A slow charged particle moving through a metal feels friction because it deflects electrons. We want to know which calculation would most improve the predicted friction. The model is a uniform electron gas with the density of silicon's valence electrons, but without the crystal. Its fastest electrons have momentum $k_F$, so the largest kick, a full reversal, is $2k_F$. Screening by the other electrons divides the charge's pull by $\varepsilon$, and deflection rates by $\varepsilon^2$. On the axes below, friction is proportional to area.

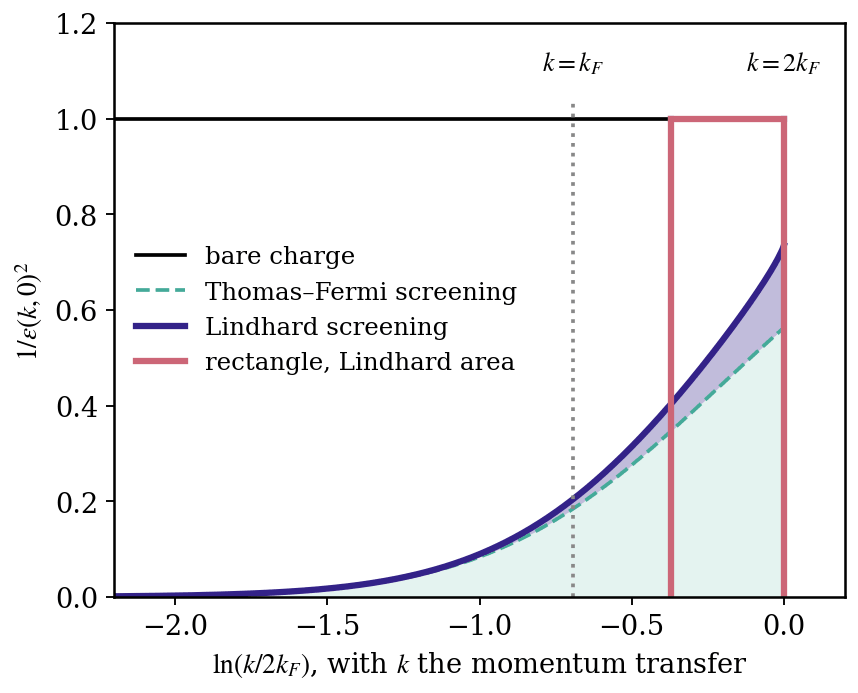

**What each part adds**

1. **Black line:** no screening. It continues leftwards for ever, so the area, and the friction, is infinite.
2. **Dashed curve:** screening that assumes a slowly varying potential. Gentle kicks are suppressed and the area becomes finite.
3. **Dark blue curve:** the gas responds less well to short ripples, which belong to large $k$. The violet sliver is the friction this restores.
4. **Red rectangle:** the whole blue area, redrawn with height 1. Its width is the total.

**Where to spend the effort**

Read the blue heights at $-0.69$, $-0.35$ and $0$. Average them with weights 1:4:1 (Simpson's rule) and multiply by the width, 0.69. You should get about 0.30. Compare that with the rectangle's width: only about a fifth of the friction is left for all kicks gentler than $k_F$. Three well-placed points therefore capture most of the answer.

**The next calculation**

The blue curve leaves out exchange, the tendency of electrons with equal spin to avoid each other. Two approximate corrections multiply $\varepsilon-1$ by

$$A=1-\frac{k^2}{4k_F^2}\qquad\text{or}\qquad B=1-\frac{k^2}{2(k^2+k_F^2)}.$$

They raise the friction by about 40% and 25%. To choose between them, simulate the interacting gas (quantum Monte Carlo can do this) under a weak, fixed potential ripple. Divide the resulting density ripple by the one that non-interacting electrons would form. The square of this ratio is the new height on the figure.

- **First run: $k=2k_F$.** Here $A=0$, which lifts the curve to the black line. $B=0.6$ lifts it only to about 0.83. A height known to $\pm0.02$ separates them clearly.
- **Second run: $k=k_F$.** Both factors equal 0.75, so this run cannot choose between them. It tests whether either is right, since the simulation also includes correlation, which both omit.
- **Third run: $k=\sqrt2\,k_F$.** This is the midpoint, with the largest weight in the area.

Repeat the 1:4:1 sum with the new heights. An error of 0.02 in every height shifts the area by only $0.02\times0.69\approx0.014$, while the two corrections differ by about 0.06 in total area.

The result will hold for a weak charge. A proton deflects electrons strongly enough to raise the friction by roughly half in a simple estimate, so its scattering needs a separate calculation, with the improved screening as a starting point.